# Appendix: Missed detections in the screening of erratic cells

## The escape probability and the assumption behind it

A NOR flash cell prone to erratic erase is modelled as a two-state Markov chain. At the $k$-th erase of a wafer screen the cell is normal ($s_k=0$) or erratic ($s_k=1$). From one cycle to the next, a normal cell turns erratic with probability $a$, and an erratic cell returns to normal with probability $b$. Both probabilities are constant, lie strictly between 0 and 1, and are unaffected by the checks. With rows labelled by the present state and columns by the next, the transition matrix and its stationary distribution are

$$
T=\begin{pmatrix}1-a & a\\ b & 1-b\end{pmatrix},\qquad
\pi=(\pi_0,\pi_1)=\frac{(b,\;a)}{a+b}. \tag{1}
$$

The condition $\pi T=\pi$ is equivalent to the balance $\pi_0a=\pi_1b$. The cell is taken to be stationary, so $s_1$ is drawn from $\pi$.

Each of $N\ge3$ successive erases is followed by one check, so the screen spans $N-1$ transitions. The cell escapes if it passes every check. Summing over the histories $s=(s_1,\dots,s_N)$ gives the escape probability

$$
P_N=\sum_s \pi_{s_1}\left[\prod_{k=1}^{N-1}T_{s_ks_{k+1}}\right]G(s), \tag{2}
$$

where $G(s)$ is the probability that all checks are passed, given the history $s$.

The assumption examined here is that the check is faithful: it passes every normal erase and fails every erratic one. It enters through $G$, which then equals 1 for the history $(0,\dots,0)$ and 0 for all others. A single term of Eq. (2) survives, and the escape probability is

$$
w_0=\frac{b}{a+b}\,(1-a)^{N-1}. \tag{3}
$$

Equation (3) is thus the probability of *being* normal at all $N$ checks. Faithfulness identifies it with the probability of *appearing* normal.

## A check that can miss

Let an erratic erase pass its check with a miss probability $m$, where $0\le m\le1$. A miss represents an erratic erase that leaves the threshold voltage on the passing side of the test limit. Normal erases still pass, and the outcomes of different checks are taken to be independent once the history is given. A history with $K=\sum_k s_k$ erratic erases then has $G=m^K$, and

$$
P_N(m)=\sum_{K=0}^{N}w_K\,m^K, \tag{4}
$$

where $w_K$ is the total probability of the histories with $K$ erratic erases. No $w_K$ is negative, so $P_N(m)\ge w_0$: within this model, Eq. (3) is a lower bound on the escape probability.

## The first correction

The term linear in $m$ collects the $N$ histories with a single erratic erase. Their probabilities follow by comparison with the all-normal history.

- If the erratic erase is the last one, a factor $1-a$ is replaced by $a$.
- If it is the first one, $\pi_0(1-a)$ is replaced by $\pi_1b$. By the balance condition this equals $\pi_0a$, so the two ends carry the same weight.
- If it is one of the $N-2$ interior erases, the cell must enter the erratic state and leave it again, and $(1-a)^2$ is replaced by $ab$.

Relative to $w_0$, an end history and an interior history therefore have the weights

$$
u=\frac{a}{1-a},\qquad v=\frac{ab}{(1-a)^2}. \tag{5}
$$

Their sum is $c_1=w_1/w_0=2u+(N-2)v$, and the corrected escape probability is

$$
P_N(m)=\frac{b\,(1-a)^{N-1}}{a+b}\left\{1+m\left[\frac{2a}{1-a}+\frac{(N-2)\,ab}{(1-a)^2}\right]+O(m^2)\right\}. \tag{6}
$$

The expansion is taken at fixed $a$, $b$ and $N$. The end term contains no factor $b$, because an erratic episode at either end can continue outside the screen, where no check has to miss it.

## The remainder

Lengthening an erratic run by one erase, at the expense of an adjacent normal run that keeps at least one erase, replaces a factor $1-a$ by $1-b$. It multiplies the weight by $r=(1-b)/(1-a)$. Two erratic erases can be adjacent, in 2 end positions or $N-3$ interior positions. They can also be separated, with both at the ends (one way), one at an end ($2(N-3)$ ways), or both in the interior ($(N-3)(N-4)/2$ ways). Hence $c_2=w_2/w_0$ is

$$
c_2=r\,[2u+(N-3)v]+u^2+2(N-3)uv+\tfrac12(N-3)(N-4)v^2, \tag{7}
$$

and the second-order term is $mc_2/c_1$ times the first.

All higher orders can be bounded together. Since $m^K\le m^2$ for $K\ge2$, and the $w_K$ sum to 1,

$$
0\le P_N(m)-w_0-mw_1\le m^2\,(1-w_0-w_1). \tag{8}
$$

The sum can also be carried out in closed form. With $D=\mathrm{diag}(1,m)$ and the column vector $\mathbf 1=(1,1)^{\mathsf T}$, Eq. (2) becomes $P_N=\pi D\,(TD)^{N-1}\mathbf 1$. The matrix $TD$ has the distinct eigenvalues

$$
\lambda_\pm=\tfrac12\left[1-a+m(1-b)\pm\sqrt{[1-a-m(1-b)]^2+4mab}\,\right], \tag{9}
$$

so $P_N$ is a linear combination of $\lambda_+^{N-1}$ and $\lambda_-^{N-1}$. The coefficients are fixed by the escape probabilities for one and two checks, $P_1=\pi_0+m\pi_1$ and $P_2=\pi_0(1-a+2ma)+m^2\pi_1(1-b)$:

$$
P_N=A\lambda_+^{N-1}+(P_1-A)\lambda_-^{N-1},\qquad
A=\frac{P_2-\lambda_-P_1}{\lambda_+-\lambda_-}. \tag{10}
$$

## Effect on the catch probability

The screen catches the cell with probability $1-P_N$. Misses remove the fraction $L=(P_N-w_0)/(1-w_0)$ of the catches that a faithful check would make. Dividing Eq. (8) by $1-w_0$ gives

$$
mf\le L\le mf+m^2(1-f)\le m,\qquad f=\frac{w_1}{1-w_0}. \tag{11}
$$

Here $f$ is the share of those catches that rest on a single erratic erase. The other catchable histories need two or more misses to escape.

For $a\to0$ at fixed $b$ and $N$, the leading terms are $1-w_0\simeq a[1+(N-1)b]/b$ and $w_1\simeq a[2+(N-2)b]$, so

$$
f\to f_0=\frac{b\,[2+(N-2)b]}{1+(N-1)b}. \tag{12}
$$

For cells that rarely turn erratic, the correction in Eq. (6) vanishes with $a$, while the fraction of catches lost stays finite. The limit $f_0$ tends to 0 for long erratic episodes ($b\to0$) and to 1 for episodes lasting one cycle ($b\to1$).

## Size in a screen with 10 erase checks

Take $N$ = 10 and a model cell with the assumed values $a$ = 0.02 and $b$ = 0.2, tested with an assumed miss probability $m$ = 0.1. All numbers below belong to this model.

A faithful check gives $w_0$ = 0.7580. The coefficient of the first correction is $c_1$ = 0.0741, of which the two ends contribute 0.0408 and the interior checks 0.0333. The first correction raises the escape probability by $mw_1$ = 0.0056, or 0.74% of its value, to 0.7636.

Equation (7) gives $c_2$ = 0.0591, so the second-order term is 8.0% of the first. Equation (8) bounds the whole remainder by 0.0019, and Eq. (10) gives its value as 4.9 × 10⁻⁴. The table repeats the comparison for two larger assumed miss probabilities. Its last column is the share $mw_1/(P_N-w_0)$ of the full shift that the first correction supplies.

| $m$ | First order, Eq. (6) | All orders, Eq. (10) | Upper bound, Eq. (8) | Share |
|---|---|---|---|---|
| 0.1 | 0.7636 | 0.7641 | 0.7654 | 92% |
| 0.3 | 0.7748 | 0.7801 | 0.7915 | 76% |
| 0.5 | 0.7860 | 0.8045 | 0.8325 | 60% |

The faithful catch probability is $1-w_0$ = 0.242, and $f$ = 0.232. At $m$ = 0.1 the screen therefore loses 2.32% of its catches to first order and 2.52% to all orders, although it overlooks 10% of the individual erratic erases. With one additional check at the same $m$, Eq. (10) gives an escape probability of 0.7491. This lies below $w_0$, so for the model cell 11 checks with $m$ = 0.1 screen more effectively than 10 faithful ones.

The plot below shows the escape probability against $m$ for $N$ = 10, $a$ = 0.02 and $b$ = 0.2: the full result leaves $w_0$ along the first-order line, then bends upward, staying under the bound of Eq. (8) until both reach 1 at $m=1$. The curve for 11 checks lies below $w_0$ up to $m$ ≈ 0.22, beyond which one additional check no longer makes up for the misses.

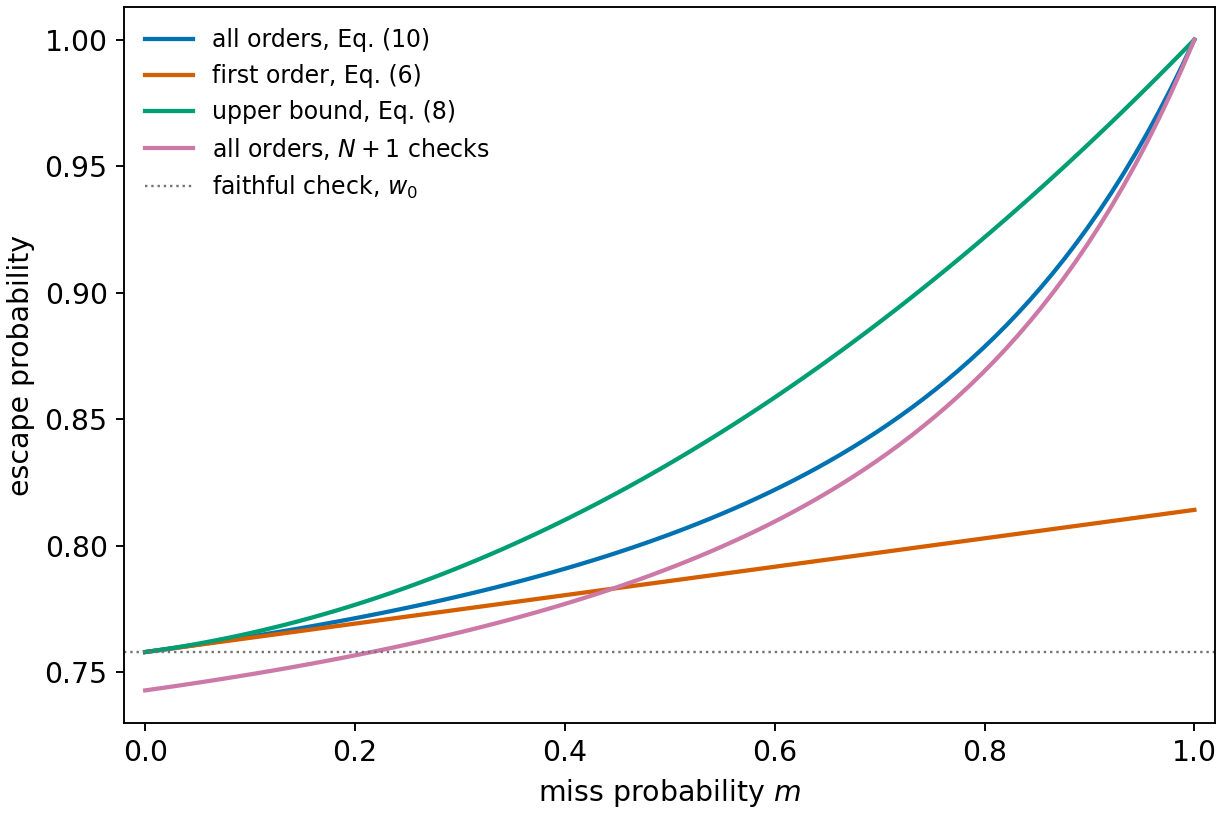

